# Solution key: response of a self-referencing alignment sensor

## Question

A latent image in resist forms an alignment mark of period $P$ = 1600 nm. The model is a thin grating under normally incident, monochromatic, scalar light, with complex amplitude reflectance

$$r(x)=r_0+m\cos k(x-X)+s\sin k(x-X),\qquad k=\frac{2\pi}{P}.$$

$X$ is the mark position. The original mark has $s=0$, so its first orders are balanced. They are also weak: with an assumed $|m/r_0|$ = 0.02, each carries 1.00 × 10⁻⁴ of the zeroth-order intensity.

The sensor passes the orders $\pm1$ alone. It adds the image field $E(x)$, with equal weight and no extra phase, to its copy $E(-x)$, rotated by 180° about the optical axis. The signal $I(X)$ is the intensity of the sum averaged over one period in $x$. As the mark is scanned, the contrast is $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

Predict the change in contrast and in position reading, first by reasoning and then by calculation, for:

- **(a)** $m$ is halved.
- **(b)** A sine component in optical quadrature appears: $s=i\sigma m$, with an assumed $\sigma$ = 0.1.
- **(c)** A sine component in optical phase appears: $s=\sigma m$, with the same $\sigma$.
- **(d)** Incoherent stray light, independent of $X$, adds an assumed fraction $\beta$ = 0.25 of the original mean signal.
- **(e)** The stray light of (d) stays, and $m$ is halved.

Changes (a) to (d) each start from the original mark; (e) starts from (d).

## Result needed

Write the passed field as $E(x)=a_+e^{ik(x-X)}+a_-e^{-ik(x-X)}$. Adding the rotated copy gives

$$E(x)+E(-x)=2\cos(kx)\left(a_+e^{-ikX}+a_-e^{ikX}\right).$$

The average of $4\cos^2 kx$ over a period is 2. With $\varphi=\arg(a_+a_-^*)$,

$$I(X)=2\left(|a_+|^2+|a_-|^2\right)\left[1+V\cos(2kX-\varphi)\right],\qquad V=\frac{2|a_+a_-|}{|a_+|^2+|a_-|^2}.$$

The sensor equates the fringe phase $2kX-\varphi$ with $2kX_{\rm read}$. The reading error is therefore

$$\Delta=X_{\rm read}-X=-\frac{\varphi}{2k}=-\frac{P\varphi}{4\pi},$$

modulo the signal period $P/2$. The branch used here is the one that starts from $\Delta=0$ at $s=0$. Unequal magnitudes lower $V$, but without a phase difference they leave $\Delta=0$.

The Fourier coefficients of the reflectance supply the orders, up to a common illumination factor that is set to 1:

$$a_\pm=\frac{m\mp is}{2}.$$

For the original mark, $a_+=a_-=m/2$. Hence $V=1$, $\Delta=0$ and the mean signal is $I_0=|m|^2$.

## Prediction by reasoning

**(a)** Both orders shrink by the same factor. It cancels in $V$ and leaves $\varphi$ unchanged. Contrast and reading stay the same, while the signal falls to one quarter.

**(b)** Here $a_\pm=m(1\pm\sigma)/2$: the magnitudes differ and the phases agree. The contrast falls and the reading stays. Reversing $\sigma$ merely exchanges the two magnitudes, so the loss begins at second order, as $2\sigma^2$ = 0.0200.

**(c)** Here $a_\pm=m(1\mp i\sigma)/2$: the magnitudes agree and the phases differ. The contrast stays at 1. For $\sigma>0$ the sine component strengthens the modulation on the $+x$ side of the cosine crest, so the reading moves towards $+x$. To first order the shift is $P\sigma/2\pi$ = 25.5 nm.

**(d)** The stray light raises maximum and minimum equally. The contrast falls, and the fringe phase is unchanged.

**(e)** The interference signal drops to one quarter while the stray light remains. The contrast falls further, again without a shift. Weakness of the orders now matters, because it is measured against a fixed background.

## Calculation

**(b)** For $0<\sigma<1$, the product $a_+a_-^*=|m|^2(1-\sigma^2)/4$ is positive, so $\varphi=0$ and

$$V=\frac{1-\sigma^2}{1+\sigma^2}.$$

**(c)** The product is $a_+a_-^*=|m|^2(1-i\sigma)^2/4$, so $\varphi=-2\arctan\sigma$ and

$$\Delta=\frac{P}{2\pi}\arctan\sigma.$$

In both cases the mean signal is $I_0(1+\sigma^2)$.

The signal $I/I_0$ is plotted against the mark position $X$ around one minimum of the original signal, for $P$ = 1600 nm and $\sigma$ = 0.1. In (b) the minimum stays at $X$ = 400 nm but is lifted to 0.0200. In (c) it still reaches zero, but at an $X$ smaller by 25.4 nm.

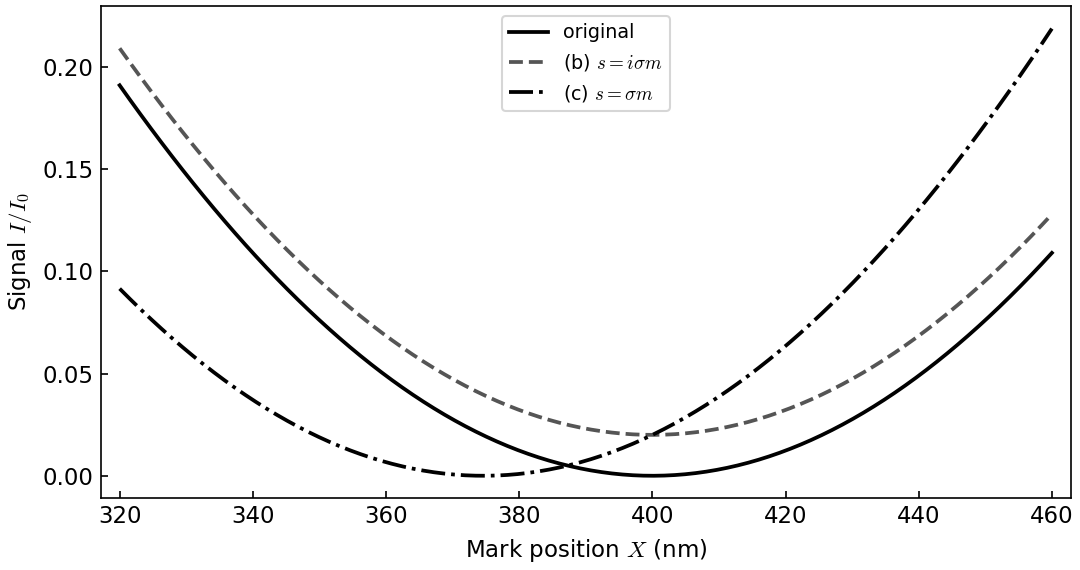

**(d)** The signal is $I=I_0(1+\cos 2kX+\beta)$, which gives $V=1/(1+\beta)$.

**(e)** The signal is $I=I_0\left[(1+\cos 2kX)/4+\beta\right]$, which gives $V=1/(1+4\beta)$.

| Change | Mean signal $/I_0$ | Contrast $V$ | Reading error $\Delta$ (nm) |
|---|---|---|---|
| Original | 1 | 1 | 0 |
| (a) | 1/4 | 1 | 0 |
| (b) | 1.01 | 0.980 | 0 |
| (c) | 1.01 | 1 | +25.4 |
| (d) | 1.25 | 0.800 | 0 |
| (e) | 0.500 | 0.500 | 0 |

Changes (b) and (c) have the same $\sigma$ and the same mean signal. The one that lowers the contrast leaves the position correct; the one that shifts the position leaves the contrast at 1. Full contrast therefore does not prove a correct reading.